\section*{When does a site defect bind a carrier?}

A substitutional atom is modelled by one number: it shifts the energy of a single lattice site by $V<0$. The problems below find how large $|V|$ must be before a level leaves the band edge, how the level then deepens, and how both depend on dimension. The last problem applies the result to Te in CdS.

\textbf{Conventions.} There is one orbital per site, with site energy zero in the perfect crystal. The amplitude for hopping between nearest neighbours is $-t$ with $t>0$, and each site has $z$ nearest neighbours. Energies are carrier energies; for holes this is minus the electron energy. The lattice is infinite. Interactions between carriers, long-range Coulomb fields and lattice relaxation are left out. The band bottom lies at $-zt$, and a bound level lies at $E=-zt-E_b$ with binding energy $E_b>0$.

\subsection*{Problem 1. The binding condition}

Find the equation for $E_b$ and the smallest $|V|$ that binds.

\textbf{Solution.} Let $H_0$ be the perfect-crystal Hamiltonian and $|0\rangle$ the orbital at the defect. The Schr\"odinger equation is
\begin{equation}
(H_0-E)|\psi\rangle=|V|\,|0\rangle\langle 0|\psi\rangle .
\end{equation}
Below the band $H_0-E$ can be inverted. If $\langle0|\psi\rangle$ were zero, $|\psi\rangle$ would vanish, so we may project on $|0\rangle$ and divide:
\begin{equation}
\frac{1}{|V|}=g(E_b),\qquad g(E_b)=\langle 0|(H_0-E)^{-1}|0\rangle=-G_0(E).
\end{equation}
Here $G_0(E)=\langle0|(E-H_0)^{-1}|0\rangle$ is the site Green function. For one site per cell in $d$ dimensions, with cell volume $\Omega$,
\begin{equation}
g(E_b)=\Omega\int_{\rm BZ}\frac{d^dk}{(2\pi)^d}\,\frac{1}{\varepsilon(\mathbf k)+E_b},\qquad
\varepsilon(\mathbf k)=t\sum_{\boldsymbol\delta}(1-\cos\mathbf k\cdot\boldsymbol\delta).
\end{equation}
The sum runs over the $z$ neighbour vectors, and $\varepsilon$ is measured from the band bottom.

The function $g$ falls steadily from $g(0)$ to zero as $E_b$ grows. There is therefore one bound level if
\begin{equation}
|V|>V_c=\frac{1}{g(0)}=\frac{1}{|G_0(\text{edge})|},
\end{equation}
and none if $|V|\le V_c$. Near $\mathbf k=0$ we have $\varepsilon\propto k^2$, so $g(0)$ contains $\int k^{d-3}dk$. This converges at $k=0$ for $d=3$ and diverges for $d=1$ and $d=2$. A threshold exists in three dimensions, while in one and two dimensions every $|V|>0$ binds.

\subsection*{Problem 2. Thresholds of the cubic lattices}

Find $V_c$ for the simple cubic (sc), body-centred (bcc) and face-centred (fcc) lattices. For fcc, also reduce $g(E_b)$ to a single integral.

\textbf{Solution.} Write $\varepsilon=zt(1-\gamma)$ and let $c_x,c_y,c_z$ be the cosines of three angles $x,y,z'$. The angles are $k_ia$ for sc and $k_ia/2$ for bcc and fcc, where $a$ is the cubic lattice constant. The zone average becomes an average of each angle over $0$ to $\pi$, with
\begin{equation}
\gamma_{\rm sc}=\tfrac13(c_x+c_y+c_z),\quad
\gamma_{\rm bcc}=c_xc_yc_z,\quad
\gamma_{\rm fcc}=\tfrac13(c_xc_y+c_yc_z+c_zc_x).
\end{equation}
Then $V_c=zt/W$, where $W=\langle 1/(1-\gamma)\rangle$ is a Watson integral. Watson's closed forms give:

\begin{center}
\begin{tabular}{llll}
lattice & $z$ & $W$ & $V_c/t$\\ \hline
sc & 6 & $\frac{\sqrt6}{32\pi^3}\Gamma(\frac1{24})\Gamma(\frac5{24})\Gamma(\frac7{24})\Gamma(\frac{11}{24})=$ 1.5164 & 3.957\\
bcc & 8 & $\Gamma(\frac14)^4/(4\pi^3)=$ 1.3932 & 5.742\\
fcc & 12 & $9\,\Gamma(\frac13)^6/(2^{14/3}\pi^4)=$ 1.3447 & 8.924
\end{tabular}
\end{center}

The fcc entry belongs to the band bottom at $-12t$, as fixed by $t>0$.

For fcc at finite binding, set $e=E_b/t$. The average over $z'$ follows from
\begin{equation}
\frac1\pi\int_0^\pi\frac{dz'}{P-Q\cos z'}=\frac{1}{\sqrt{(P-Q)(P+Q)}}\qquad(P>|Q|),
\end{equation}
with $P=12+e-4c_xc_y$ and $Q=4(c_x+c_y)$. Both factors under the root are linear in $\cos y$. The substitution $u=\tan(y/2)$ gives, for positive factors,
\begin{equation}
\frac1\pi\int_0^\pi\!\frac{dy}{\sqrt{(A+B\cos y)(C+D\cos y)}}
=\frac{2}{\pi\sqrt{(A-B)(C+D)}}\,K\!\left(1-\frac{(A+B)(C-D)}{(A-B)(C+D)}\right),
\end{equation}
where $K(m)=\int_0^{\pi/2}d\theta\,(1-m\sin^2\theta)^{-1/2}$. In our case $A-B=C+D=16+e$, while $A+B=8+e-8c_x$ and $C-D=8+e+8c_x$. Hence
\begin{equation}
t\,g_{\rm fcc}=\frac{4}{\pi^2(16+e)}\int_0^{\pi/2}K\!\left(1-\frac{(8+e)^2-64\cos^2x}{(16+e)^2}\right)dx .
\end{equation}

\subsection*{Problem 3. Just above threshold}

Take a cubic lattice with $\varepsilon\simeq\hbar^2k^2/2m^*$ near the band bottom, and define $\kappa$ by $E_b=\hbar^2\kappa^2/2m^*$. Find $\kappa$ and $E_b$ to leading order as $|V|\to V_c$ from above.

\textbf{Solution.} Subtract the binding condition from its threshold form:
\begin{equation}
\frac1{V_c}-\frac1{|V|}=g(0)-g(E_b)=\Omega\int_{\rm BZ}\frac{d^3k}{(2\pi)^3}\,\frac{E_b}{\varepsilon(\varepsilon+E_b)} .
\end{equation}
Set $\mathbf k=\kappa\mathbf q$. As $\kappa\to0$ the zone boundary moves to infinity in $\mathbf q$, and $\varepsilon/E_b\to q^2$. In the first zone $\varepsilon$ is bounded below by a positive constant times $k^2$, so dominated convergence allows the limit inside the integral:
\begin{equation}
\frac1{V_c}-\frac1{|V|}\simeq\frac{2m^*\Omega\kappa}{\hbar^2}\int\frac{d^3q}{(2\pi)^3}\frac{1}{q^2(q^2+1)}
=\frac{2m^*\Omega\kappa}{\hbar^2}\cdot\frac1{4\pi}.
\end{equation}
Therefore
\begin{equation}
\kappa\simeq\frac{2\pi\hbar^2}{\Omega m^*}\left(\frac1{V_c}-\frac1{|V|}\right),\qquad
E_b\simeq\frac{2\pi^2\hbar^6}{\Omega^2m^{*3}}\left(\frac{|V|-V_c}{V_c|V|}\right)^2 .
\end{equation}
The level leaves the edge quadratically in $|V|-V_c$.

For fcc with neighbour distance $b$, the volume is $\Omega=b^3/\sqrt2$. Expanding the cosines gives $\varepsilon\simeq2tb^2k^2$, so $m^*=\hbar^2/(4tb^2)$. The length $b$ cancels:
\begin{equation}
E_b\simeq(16\pi)^2t^3\left(\frac1{V_c}-\frac1{|V|}\right)^2 .
\end{equation}

\subsection*{Problem 4. Chain and square lattice}

Find the binding energy on a chain for any $|V|$, and on a square lattice for weak coupling, $|V|/t\to0$.

\textbf{Solution.} On the chain $\varepsilon=2t(1-\cos x)$, and the first integral of Problem 2 gives
\begin{equation}
g=\frac1{\sqrt{E_b(E_b+4t)}}\quad\Rightarrow\quad E_b=\sqrt{4t^2+V^2}-2t .
\end{equation}

On the square lattice $\varepsilon=4t-2t(\cos x+\cos y)$. Averaging over $x$ leaves the root of $(2+e-2\cos y)(6+e-2\cos y)$, and the second integral of Problem 2 applies:
\begin{equation}
t\,g=\frac{2}{\pi(4+e)}\,K\!\left(\frac{16}{(4+e)^2}\right).
\end{equation}
For $m\to1$, $K(m)\simeq\frac12\ln[16/(1-m)]$. Here $1-m=e(8+e)/(4+e)^2\simeq e/2$, so
\begin{equation}
\frac{t}{|V|}\simeq\frac1{4\pi}\ln\frac{32}{e}\quad\Rightarrow\quad
E_b\simeq32\,t\,e^{-4\pi t/|V|}.
\end{equation}
In the last expression the raised $e$ is the base of natural logarithms. The terms dropped from $t\,g$ vanish as $E_b\to0$, so the prefactor $32t$ is the correct leading one.

The attraction $|V|/t$ required for a level of depth $E_b/t$ is plotted for the chain, the square lattice and fcc, each from its full binding condition. Towards the band edge the fcc curve levels off at the threshold 8.924, while the other two keep falling, the square-lattice curve only slowly.

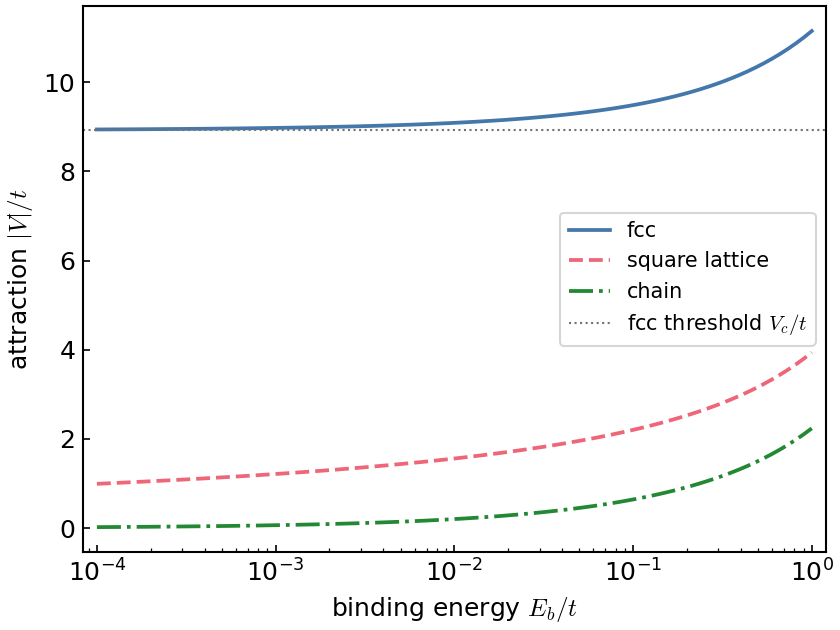

\subsection*{Problem 5. The anion lattice of wurtzite}

In wurtzite the anions form a hexagonal lattice of constants $a$ and $c$, with two anions per cell in layers stacked ABAB. Each anion has six neighbours in its layer and three in each adjacent layer. Give all twelve the same hopping $-t$, and find the threshold.

\textbf{Solution.} Let $\boldsymbol\delta_j$ be the three in-plane shifts from an A site to its B neighbours, and set $f=\sum_je^{i\mathbf k\cdot\boldsymbol\delta_j}$ and $F=|f|^2$. The differences $\boldsymbol\delta_i-\boldsymbol\delta_j$ with $i\ne j$ are the six in-plane neighbour vectors, so the in-plane sum of phases is $F-3$. With $q=k_zc/2$ and $P=15+e-F$,
\begin{equation}
\frac{H_0-E}{t}=\begin{pmatrix}P&-2f\cos q\\-2f^*\cos q&P\end{pmatrix}.
\end{equation}
The site-diagonal element of the inverse, averaged over $q$, is
\begin{equation}
\left\langle\frac{P}{P^2-4F\cos^2q}\right\rangle_q=\frac1{\sqrt{P^2-4F}} .
\end{equation}

Now view fcc as the same layers stacked ABCABC. The shifts to the layer below are then $-\boldsymbol\delta_j$, and the single-band denominator is $P-2\sqrt F\cos(q+\arg f)$. Its inverse averages over $q$ to the same $1/\sqrt{P^2-4F}$. The two stackings share the same $g(E_b)$ at every $E_b$. The wurtzite anion lattice thus has the fcc threshold, $V_c=$ 8.924 $t$, and the fcc law for $E_b$.

The lattice constants enter through the size of the bound state. On the lower branch near $\mathbf k=0$,
\begin{equation}
\varepsilon\simeq t\left(2a^2k_\parallel^2+\tfrac34c^2k_z^2\right).
\end{equation}
The envelope has Fourier components proportional to $1/(\varepsilon+E_b)$. With this quadratic $\varepsilon$ it decays exponentially, apart from a factor of inverse distance, with decay lengths
\begin{equation}
\ell_\parallel=a\sqrt{\frac{2t}{E_b}},\qquad \ell_z=c\sqrt{\frac{3t}{4E_b}} .
\end{equation}

\subsection*{Problem 6. Te in CdS}

Place one Te atom on a sulfur site of wurtzite CdS and consider a hole moving on the anion sites. Use an assumed hopping $t=$ 0.1 eV and an assumed hole attraction $|V|=$ 0.95 eV at the Te site.

(a) Do the lattice constants support equal hopping to all twelve neighbours?
(b) Does the hole bind, and how deep is the level?
(c) Which $|V|$ does the full condition require for that depth?
(d) What changes for an assumed weaker attraction of 0.2 eV, in this crystal and in a model square layer with the same $t$?

\textbf{Solution.}

(a) The compiled values are $a=$ 4.136 \AA{} and $c=$ 6.714 \AA{} (Biswas, 2022). Neighbours within a layer are a distance $a$ apart. Neighbours in adjacent layers are $\sqrt{a^2/3+c^2/4}=$ 4.120 \AA{} apart. The two distances differ by less than one percent. If hopping is taken to depend on distance alone and to vary smoothly, one value of $t$ is a consistent model choice.

(b) The threshold is $V_c=$ 0.8924 eV. The assumed $|V|$ exceeds it, so the hole binds. The threshold law gives
\begin{equation}
E_b\simeq(16\pi)^2t^3\left(\frac1{V_c}-\frac1{|V|}\right)^2,
\end{equation}
which evaluates to 11.7 meV. On the electron energy scale the level lies this far above the valence-band edge. The decay lengths are $\ell_\parallel=$ 1.71 nm in the layer and $\ell_z=$ 1.70 nm along the $c$ axis.

(c) Insert this $E_b$ into the single integral of Problem 2, which Problem 5 carries over to the anion lattice. The result is $|V|=1/g(E_b)=$ 0.9535 eV. The full condition requires a somewhat stronger attraction than the threshold law does for the same depth.

(d) An attraction of 0.2 eV lies below $V_c$, so the crystal has no bound hole level. In the model square layer the same attraction binds. The weak-coupling formula of Problem 4 gives 5.98 meV, and solving the condition with the elliptic integral gives 5.75 meV.

These energies belong to the model with its assumed $t$ and $|V|$. Within it, a Te site in the three-dimensional crystal holds a hole when $|V|/t$ exceeds 8.924, whereas a site in the square layer holds one for any attraction.